# Stationary state of a single-electron transistor and its two-state current

A single-electron transistor is a small metal island joined to two electrodes by tunnel junctions and to a gate by a capacitor. This tutorial finds its stationary charge distribution and current in two ways, then applies the result to a model transistor with chromium island and electrodes. The biases are $V=e/C_\Sigma$ and $V=3e/C_\Sigma$; at gate charge $C_gV_g=e/2$ and $T=0$, two and four charge states take part, respectively.

## Model and conventions

Let $e>0$ be the elementary charge and $n$ the number of excess electrons on the island. The left electrode is at $-V/2$ and the right one at $+V/2$, with $V>0$. The gate voltage $V_g$ is measured from the midpoint. Both junctions have capacitance $C$, so $C_\Sigma=2C+C_g$. Their resistances are $R_1$ (left) and $R_2$ (right). Chromium is represented as a normal metal with a constant density of states.

With equal junction capacitances the two electrode voltages cancel in the island potential:

$$\phi_n=\frac{C(-V/2)+C(V/2)+C_gV_g-ne}{C_\Sigma}=\frac{e}{C_\Sigma}(n_g-n),\qquad n_g=\frac{C_gV_g}{e}.$$

Adding an electron costs $-e$ times the mean of the potentials before and after the event:

$$u_n=-\frac{e(\phi_n+\phi_{n+1})}{2}=\varepsilon\left(n+\tfrac12-n_g\right),\qquad \varepsilon=\frac{e^2}{C_\Sigma}.$$

An electron in the left electrode has the additional energy $+eV/2$, and one in the right electrode has $-eV/2$. The energies released by the four possible events are therefore:

| Event | Junction | Rate | Released energy $W$ |
|---|---|---|---|
| $n\to n+1$ | 1 | $a_n^{(1)}$ | $eV/2-u_n$ |
| $n\to n+1$ | 2 | $a_n^{(2)}$ | $-eV/2-u_n$ |
| $n+1\to n$ | 1 | $b_n^{(1)}$ | $u_n-eV/2$ |
| $n+1\to n$ | 2 | $b_n^{(2)}$ | $u_n+eV/2$ |

The orthodox rate counts filled initial and empty final states. With $f(E)=1/(e^{E/k_BT}+1)$,

$$\Gamma_j(W)=\frac{1}{e^2R_j}\int_{-\infty}^{\infty}f(E)\,[1-f(E+W)]\,dE=\frac{1}{e^2R_j}\,\frac{W}{1-e^{-W/k_BT}} .$$

At $T=0$ this becomes $W/(e^2R_j)$ for $W>0$ and zero for $W\le0$.

The charge state does not record which junction an electron used, so its evolution contains the summed rates

$$a_n=a_n^{(1)}+a_n^{(2)},\qquad b_n=b_n^{(1)}+b_n^{(2)}.$$

Here $b_n$ carries the label of the lower state: it is the rate from $n+1$ to $n$. The master equation reads

$$\frac{dp_n}{dt}=a_{n-1}p_{n-1}+b_np_{n+1}-(a_n+b_{n-1})p_n .$$

The current $I$ is counted as $e$ times the net number of electrons per unit time going from left to right. The conventional electric current has the same magnitude and runs from right to left.

## The result

For every neighbouring pair with $b_n>0$, the stationary probabilities obey

$$\boxed{\frac{p_{n+1}}{p_n}=\frac{a_n}{b_n}}$$

At $T=0$, suppose that two states, 0 and 1, take part. Electrons enter through junction 1 at rate $G_1$ and leave through junction 2 at rate $G_2$. Then

$$\boxed{I=e\,\frac{G_1G_2}{G_1+G_2}}$$

At the degeneracy point $n_g=\tfrac12$ this equals $V/(2R_\Sigma)$, with $R_\Sigma=R_1+R_2$ and $0<V\le2e/C_\Sigma$.

## First derivation: probability flux through a cut

### Ratio of neighbouring probabilities

Take a chain of charge states with a lowest member $m$ and a highest member $M$. Define the net probability flux from $n$ to $n+1$:

$$J_n=a_np_n-b_np_{n+1}.$$

The master equation is then $dp_n/dt=J_{n-1}-J_n$. Add it over all states from $m$ to $n$. The interior fluxes cancel in pairs, leaving

$$\frac{d}{dt}\sum_{k=m}^{n}p_k=J_{m-1}-J_n .$$

No state lies below $m$, so $J_{m-1}=0$. In the stationary state the left side vanishes as well. Hence $J_n=0$ at every cut, or

$$a_np_n=b_np_{n+1}.$$

Division by $b_np_n$ gives the boxed ratio. Conversely, probabilities built from this ratio make every flux zero and so solve the stationary master equation. The condition $\sum_np_n=1$ fixes the common factor.

Zero probability flux along the charge axis does not mean zero electric current. An electron may enter at the left and leave at the right, returning the island to its original charge state.

### Current at either junction

Count electrons at junction 1:

$$I=e\sum_n\left(a_n^{(1)}p_n-b_n^{(1)}p_{n+1}\right).$$

At junction 2 the corresponding count is

$$I_2=e\sum_n\left(b_n^{(2)}p_{n+1}-a_n^{(2)}p_n\right).$$

Their difference is $I-I_2=e\sum_nJ_n=0$. Either junction gives the same stationary current.

### Two states

Set $T=0$ and write $u=u_0$. Let the bias satisfy

$$|u|<\frac{eV}{2}\le\varepsilon-|u| .$$

The left inequality makes $a_0^{(1)}$ and $b_0^{(2)}$ positive and the two opposite rates zero. The right inequality gives $a_1=0$ and $b_{-1}=0$, so states 0 and 1 have no exit to other states. The cut balances then assign zero stationary probability to all other states. With

$$G_1=\frac{eV/2-u}{e^2R_1},\qquad G_2=\frac{eV/2+u}{e^2R_2},$$

the ratio is $p_1/p_0=G_1/G_2$. Normalization gives

$$p_0=\frac{G_2}{G_1+G_2},\qquad p_1=\frac{G_1}{G_1+G_2}.$$

Electrons enter when the island is in state 0. Therefore $I=eG_1p_0=eG_1G_2/(G_1+G_2)$.

At degeneracy $u=0$ and $G_j=V/(2eR_j)$. Substitution yields

$$I=e\,\frac{V^2/(4e^2R_1R_2)}{V(R_1+R_2)/(2eR_1R_2)}=\frac{V}{2R_\Sigma}.$$

The resistances may differ. With $R_1=R_2=R$ the current is $V/(4R)$.

### Four states at $V=3e/C_\Sigma$

Keep $T=0$ and $n_g=\tfrac12$. Now $u_n=n\varepsilon$ and $eV/2=\tfrac32\varepsilon$. Entry from the left releases energy for $n\le1$, and exit to the right from $n+1$ releases energy for $n\ge-1$. The closed set is $n=-1,0,1,2$:

| Pair | $a_n$ in $1/(R_1C_\Sigma)$ | $b_n$ in $1/(R_2C_\Sigma)$ |
|---|---|---|
| $-1,0$ | $5/2$ | $1/2$ |
| $0,1$ | $3/2$ | $3/2$ |
| $1,2$ | $1/2$ | $5/2$ |

Within this set all entries use junction 1 and all exits use junction 2. With $r=R_2/R_1$, repeated use of the ratio gives

$$p_{-1}:p_0:p_1:p_2=1:5r:5r^2:r^3 .$$

The current is the sum of the three entry rates weighted by their initial probabilities:

$$I=\frac{e}{R_1C_\Sigma}\,\frac{\tfrac52+\tfrac{15}{2}r+\tfrac52r^2}{1+5r+5r^2+r^3}.$$

The denominator factors as $(1+r)(1+4r+r^2)$, and $R_1(1+r)=R_\Sigma$. Since $e/C_\Sigma=V/3$,

$$I=\frac{5V}{6R_\Sigma}\,\frac{1+3r+r^2}{1+4r+r^2}.$$

The last fraction equals $1-1/(4+r+1/r)$. Because $r+1/r\ge2$, it is at least $5/6$. The current at this bias is therefore larger than $V/(2R_\Sigma)$ for every resistance ratio. The two-state formula cannot be carried over to this bias.

## Second derivation: determinants and a counting variable

### Ratio from cofactors

Write the master equation as $d\mathbf p/dt=-K\mathbf p$ on the states $m,\dots,M$. The matrix $K$ is tridiagonal, with

$$K_{nn}=a_n+b_{n-1},\qquad K_{n,n+1}=-b_n,\qquad K_{n+1,n}=-a_n,$$

and $b_{m-1}=a_M=0$. Let all rates inside the chain be positive. Each column of $K$ sums to zero, because a jump conserves total probability. Thus $\det K=0$.

The adjugate matrix obeys $K\,\mathrm{adj}K=\mathrm{adj}K\,K=0$. Let $q_n$ be the determinant left after deleting row and column $n$ from $K$. These principal minors are the diagonal entries of the adjugate. They will be found to be positive, so $K$ has a single null direction on each side. The left null vector is $(1,\dots,1)$, so all entries in a given row of the adjugate are equal. Its columns are right null vectors, and consequently $p_n\propto q_n$.

Deleting state $n$ splits the tridiagonal matrix into a lower and an upper block. Let $D_k$ be the determinant for states $m$ to $k$, with $D_{m-1}=1$ and $D_m=a_m$. Expansion along the last row gives

$$D_k=(a_k+b_{k-1})D_{k-1}-a_{k-1}b_{k-1}D_{k-2}.$$

If $D_{k-1}=a_{k-1}D_{k-2}$, the terms containing $b_{k-1}$ cancel and $D_k=a_kD_{k-1}$. By induction the lower block contributes $a_m\cdots a_{n-1}$.

For the upper block, let $U_k$ be the determinant for states $k$ to $M$, with $U_{M+1}=1$ and $U_M=b_{M-1}$. Expansion along the first row gives

$$U_k=(a_k+b_{k-1})U_{k+1}-a_kb_kU_{k+2}.$$

The same induction gives $U_k=b_{k-1}U_{k+1}$, so this block contributes $b_n\cdots b_{M-1}$. Together,

$$q_n=\left(\prod_{j=m}^{n-1}a_j\right)\left(\prod_{j=n}^{M-1}b_j\right),$$

where an empty product is 1. Moving from $q_n$ to $q_{n+1}$ replaces one factor $b_n$ by $a_n$. Hence $p_{n+1}/p_n=q_{n+1}/q_n=a_n/b_n$.

### Current from the growth of a generating function

Now take one-way transport: every $a_n$ comes from junction 1 and every $b_n$ from junction 2. Let $N$ be the number of electrons that have left through junction 2 during time $t$. Multiplying each exit term in the master equation by $e^\chi$ gives an equation for the generating function $\langle e^{\chi N}\rangle$. Its matrix $K(\chi)$ differs from $K$ by the replacement $-b_n\to-b_ne^\chi$ above the diagonal.

Let $\lambda(\chi)$ be the eigenvalue of $-K(\chi)$ that starts from $\lambda(0)=0$. By the Perron–Frobenius theorem this eigenvalue is simple at $\chi=0$, and all others have negative real parts there. Near $\chi=0$,

$$\langle e^{\chi N}\rangle=c(\chi)e^{\lambda(\chi)t}+S(\chi,t),\qquad c(0)=1,\quad S(0,t)=0,$$

and the $\chi$-derivative of $S$ at zero decays with time. Differentiation at $\chi=0$ and division by $t$ give $\langle N\rangle/t\to\lambda'(0)$. Hence $I=e\lambda'(0)$.

The eigenvalue satisfies $F(\lambda,\chi)=\det[\lambda+K(\chi)]=0$, so

$$\lambda'(0)=-\left.\frac{\partial F/\partial\chi}{\partial F/\partial\lambda}\right|_{\lambda=\chi=0}.$$

The denominator is the sum of principal minors, $\sum_nq_n$. In the numerator, $\chi$ enters through the products $a_nb_ne^\chi$ of opposite off-diagonal elements. Differentiating one such product removes the pair $n,n+1$ and leaves the blocks on either side. Its contribution to $\partial F/\partial\chi$ is

$$-a_nb_n\left(\prod_{j<n}a_j\right)\left(\prod_{j>n}b_j\right)=-a_nq_n .$$

Thus

$$I=e\,\frac{\sum_na_nq_n}{\sum_nq_n}.$$

For two states, $q_0=G_2$ and $q_1=G_1$, and the formula gives $eG_1G_2/(G_1+G_2)$. The eigenvalue can also be written out:

$$\lambda(\chi)=-\frac{G_1+G_2}{2}+\sqrt{\frac{(G_1-G_2)^2}{4}+G_1G_2e^\chi}.$$

Its slope at $\chi=0$ is $G_1G_2/(G_1+G_2)$. Inserting $G_j=V/(2eR_j)$ again gives $V/(2R_\Sigma)$. For four states, the tabulated rates give minors in the ratio $1:5r:5r^2:r^3$ and the same current as the first route.

## What each route assumes

Both routes use single-electron jumps between neighbouring charge states, with rates that depend on the present state and not on earlier jumps. The explicit currents also use orthodox normal-metal rates, equal junction capacitances and constant voltages.

**The flux route** assumes a stationary distribution and a chain with an end through which no probability flows. The ratio follows where $b_n>0$. Its current formula allows forward and backward tunnelling at both junctions, so it also covers nonzero temperature.

**The determinant route** assumes a finite chain with positive rates in both directions between neighbours. Its current calculation further assumes one-way transport. It does not require a stationary initial distribution, because the mean count is taken at long times.

## Numbers for the chromium model

Take an assumed charging step $\varepsilon=$ 0.8 meV and assumed resistances $R_1=$ 150 kΩ and $R_2=$ 300 kΩ, at $n_g=\tfrac12$.

First set $V=e/C_\Sigma=$ 0.800 mV at $T=0$. This lies in the two-state range. The rates are $G_1=$ 1.66 × 10¹⁰ s⁻¹ and $G_2=$ 8.32 × 10⁹ s⁻¹, and the current is 0.889 nA.

At $V=3e/C_\Sigma=$ 2.40 mV, the four-state formula gives 3.76 nA. Using $V/(2R_\Sigma)$ outside its range would give 2.67 nA.

The stationary current follows $V/(2R_\Sigma)$ up to $V=2e/C_\Sigma=$ 1.60 mV, then bends upward and stays above that line as four states take part. Both are plotted against the bias at $T=0$ and $n_g=\tfrac12$, with $\varepsilon=$ 0.8 meV, $R_1=$ 150 kΩ and $R_2=$ 300 kΩ held fixed.

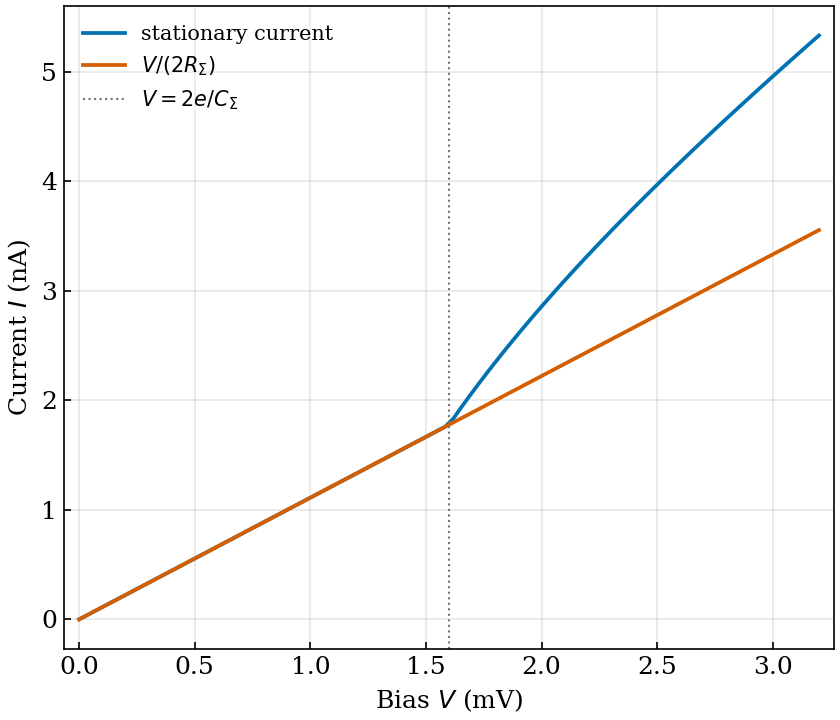

At 1 K all four tunnelling events have nonzero rates. Restrict the model chain to the six states from $-2$ to 3 and apply the ratio with summed rates:

| $n$ | $p_n$ at $T=0$ | $p_n$ at 1 K |
|---|---|---|
| $-2$ | 0 | 1.67 × 10⁻⁵ |
| $-1$ | 0.0256 | 0.0258 |
| 0 | 0.256 | 0.256 |
| 1 | 0.513 | 0.512 |
| 2 | 0.205 | 0.206 |
| 3 | 0 | 4.45 × 10⁻⁴ |

The pair 2, 3 shows why the rates must be summed. In units of $1/(R_1C_\Sigma)$, state 3 loses an electron through junction 1 at rate 0.505 and through junction 2 at rate 1.75. Both exits enter the denominator of $p_3/p_2$. Counting net transfers at either junction then gives a current of 3.77 nA.